# Pressure and speed scaling of transport-limited rotating-disc growth

## Problem

GaN grows on a heated rotating disc at total pressures between 100 and 400 mbar. A dilute gallium precursor has mole fraction $x$ in the incoming gas. Show by two methods that, at fixed temperatures and carrier composition, the transport-limited growth rate obeys

$$G\propto x\,(P\omega)^{1/2}.$$

Apply the result to the stated pressure range.

## Conventions and common premises

The disc lies at $z=0$, the gas fills $z>0$, and $\omega$ is the angular velocity of the disc. The velocity components $(u,v,w)$ are radial, azimuthal and axial. The flow is steady, laminar and axisymmetric. The disc is treated as infinite, and the gas far above it has no radial or azimuthal motion. The inlet supplies the axial flow that the disc draws in.

The carrier is an ideal gas of fixed composition and molar mass $M$. Density is evaluated at the uniform total pressure $P$:

$$n=\frac{P}{RT},\qquad \rho=Mn .$$

At fixed temperature the viscosity $\mu$ does not depend on $P$, and the precursor diffusivity obeys $D\propto 1/P$. Hence $\nu=\mu/\rho\propto 1/P$.

Transport limitation means that the precursor mole fraction $X$ vanishes at the surface. Nitrogen is in excess, the gas phase consumes no precursor, and each precursor molecule that arrives yields one formula unit of GaN. With $J$ the molar flux towards the surface and $V_m$ the molar volume of GaN,

$$G=V_mJ .$$

It therefore suffices to find the scaling of $J$.

## Derivation 1: integrating the similarity equations

Take one gas temperature $T$, so that $n$, $\nu$ and $D$ are uniform. Set

$$\zeta=z\sqrt{\omega/\nu},\quad u=r\omega f(\zeta),\quad v=r\omega g(\zeta),\quad w=\sqrt{\nu\omega}\,h(\zeta).$$

The pressure perturbation depends on $z$ alone, so the radial momentum equation has no pressure term. The radial viscous terms cancel because $u$ and $v$ are proportional to $r$. Continuity and the two momentum equations become

$$h'=-2f,\qquad f''=f^2+hf'-g^2,\qquad g''=2fg+hg',$$

with

$$f(0)=h(0)=0,\quad g(0)=1,\quad f(\infty)=g(\infty)=0 .$$

Neither $P$ nor $\omega$ appears in this problem. Its von Kármán solution has $f>0$ above the disc, so $h$ falls from zero to a finite limit $-a$, with $a>0$ a pure number.

For the precursor write $X=x\,\theta(\zeta)$. The balance $wX_z=DX_{zz}$ becomes

$$\theta''=\mathrm{Sc}\,h\,\theta',\qquad \mathrm{Sc}=\frac{\nu}{D},\qquad \theta(0)=0,\quad \theta(\infty)=1 .$$

One integration gives

$$\theta'(\zeta)=\theta'(0)\exp\!\left(\mathrm{Sc}\int_0^\zeta h(s)\,ds\right).$$

Integrating again from $0$ to $\infty$ and using the boundary values gives

$$\theta'(0)=\frac{1}{I(\mathrm{Sc})},\qquad I(\mathrm{Sc})=\int_0^\infty \exp\!\left(\mathrm{Sc}\int_0^\zeta h(s)\,ds\right)d\zeta .$$

The integral converges because $h\to-a<0$. The surface flux is

$$J=nD\left.\frac{dX}{dz}\right|_{0}=\frac{xP}{RT}\,D\sqrt{\frac{\omega}{\nu}}\,\frac{1}{I(\mathrm{Sc})}.$$

Let $D_1$ and $\nu_1$ be the values at a reference pressure $P_1$. Then $D=D_1P_1/P$ and $\nu=\nu_1P_1/P$, while $\mathrm{Sc}=\nu_1/D_1$ is independent of pressure. Substitution yields

$$\boxed{J=\frac{x\,D_1}{RT\,I(\mathrm{Sc})}\sqrt{\frac{P_1}{\nu_1}}\;(P\omega)^{1/2}}$$

The coefficient $D\sqrt{\omega/\nu}$ varies as $(\omega/P)^{1/2}$. The precursor concentration varies as $xP$. Their product gives the stated law.

## Derivation 2: a scaling transformation with variable properties

Now let the temperature vary from $T_s$ at the disc to $T_0$ far above it. No equation will be solved. Write $u=rU(z)$ and $v=rV(z)$, and let $w$, $T$ and $X$ depend on $z$. With primes for $d/dz$, the balances are

$$2\rho U+(\rho w)'=0,$$
$$\rho(U^2+wU'-V^2)=(\mu U')',$$
$$\rho(2UV+wV')=(\mu V')',$$
$$\rho c_p wT'=(kT')',$$
$$nwX'=\left[nD\left(X'+\alpha X\frac{T'}{T}\right)\right]' .$$

Here $c_p$ is the heat capacity per mass, $k$ the thermal conductivity and $\alpha$ the thermal-diffusion factor of the dilute precursor. These three and $\mu$ depend on temperature but not on pressure. The product $nD$ is also independent of pressure.

The boundary conditions are

$$z=0:\quad U=w=X=0,\quad V=\omega,\quad T=T_s;$$
$$z\to\infty:\quad U,V\to0,\quad T\to T_0,\quad X\to x .$$

Start from a solution at $(P,\omega,x)$. Change the conditions to

$$\tilde P=\lambda P,\qquad \tilde\omega=\sigma\omega,\qquad \tilde x=\chi x,$$

and try the fields

$$\tilde U(z)=\sigma U(bz),\quad \tilde V(z)=\sigma V(bz),\quad \tilde w(z)=\frac{\sigma}{b}w(bz),$$
$$\tilde T(z)=T(bz),\quad \tilde X(z)=\chi X(bz).$$

They meet the new boundary conditions for every $b>0$. The balances gain these factors:

| Balance | Left side | Right side |
|---|---|---|
| Continuity | $\lambda\sigma$ in both terms | zero |
| Radial and azimuthal momentum | $\lambda\sigma^2$ | $\sigma b^2$ |
| Energy | $\lambda\sigma$ | $b^2$ |
| Precursor | $\lambda\sigma\chi$ | $\chi b^2$ |

All the balances hold if

$$b=(\lambda\sigma)^{1/2}.$$

At the surface $X=0$, so the thermal-diffusion term vanishes there and $J=nDX'(0)$. Since $nD$ at temperature $T_s$ is unchanged, while the gradient gains the factor $\chi b$,

$$\tilde J=\chi(\lambda\sigma)^{1/2}J .$$

Taking the starting state as a reference with subscript 1 gives

$$\boxed{\frac{G}{G_1}=\frac{J}{J_1}=\frac{x}{x_1}\left(\frac{P\omega}{P_1\omega_1}\right)^{1/2}}$$

This is the same law, now with the full temperature profile and thermal diffusion included.

## What each route assumes

Both routes use the common premises above.

**Derivation 1** further assumes a uniform gas temperature, constant properties and no thermal diffusion. It uses the von Kármán solution and its finite inflow. In return it gives the prefactor through $I(\mathrm{Sc})$.

**Derivation 2** allows properties to vary with temperature. It assumes fixed $T_s$ and $T_0$, and an energy balance without radiation absorbed in the gas, viscous heating or reaction heat. It also assumes that a steady solution exists. If there are several, the law compares a solution with its own transformed counterpart. The route gives ratios and leaves the prefactor undetermined.

## Application to GaN growth

Consider a model reactor at $\omega=$ 100 rad/s with fixed $x$ and temperatures. At 100 mbar take an assumed growth rate of 0.5 nm/s and an assumed carrier kinematic viscosity of 20 cm²/s at a reference temperature. The layer length is $\ell=\sqrt{\nu/\omega}$, which varies as $(P\omega)^{-1/2}$ when $\nu\propto1/P$ and as $P^{-1/2}$ at fixed $\omega$.

The gas supply must follow the flow drawn by the disc. By the transformation, the axial speed far above the disc varies as $(\omega/P)^{1/2}$. The total molar feed per area, $nw$ in magnitude, therefore varies as $(P\omega)^{1/2}$.

| $P$ (mbar) | $\ell$ (mm) | $G$ (nm/s) | Required molar feed relative to first row |
|---|---|---|---|
| 100 | 4.47 | 0.500 | 1 |
| 200 | 3.16 | 0.707 | 1.41 |
| 400 | 2.24 | 1 | 2 |

From the lowest to the highest pressure the growth rate rises by a factor of 2. The precursor feed rises by the same factor at fixed $x$, so the deposited fraction of the feed is unchanged. In Derivation 1 this fraction is

$$\frac{J}{xna\sqrt{\nu\omega}}=\frac{1}{a\,\mathrm{Sc}\,I(\mathrm{Sc})},$$

which contains neither $P$ nor $\omega$.

To keep the original growth rate at 400 mbar and fixed $x$, hold $P\omega$ constant:

$$\omega_3=\omega_1\frac{P_1}{P_3}.$$

This gives 25 rad/s. The layer length and the total molar feed then also keep their original values. Alternatively, at the original rotation speed and with the feed matched to the disc, multiply $x$ by $(P_1/P_3)^{1/2}=$ 0.500.

Holding $P\omega$ constant to keep the original growth rate is illustrated by the plot of $G$ against $P$ for rotation speeds of 100, 50 and 25 rad/s, at fixed $x$ and temperatures. Each curve rises as $P^{1/2}$, and they meet the original rate at 100, 200 and 400 mbar respectively.

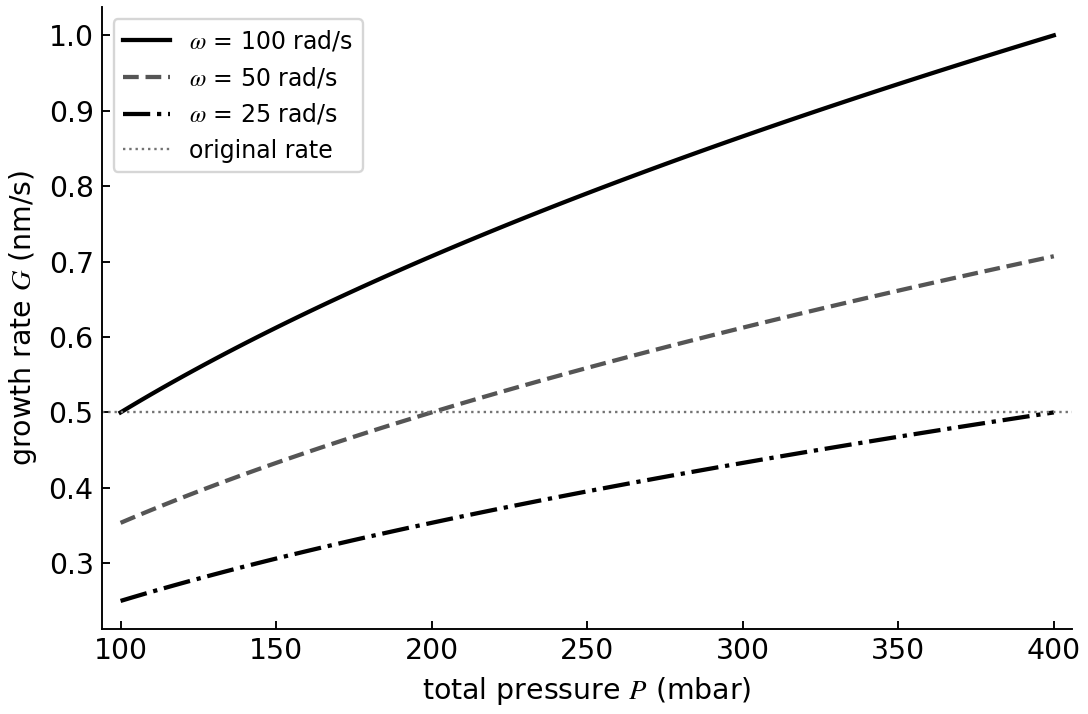

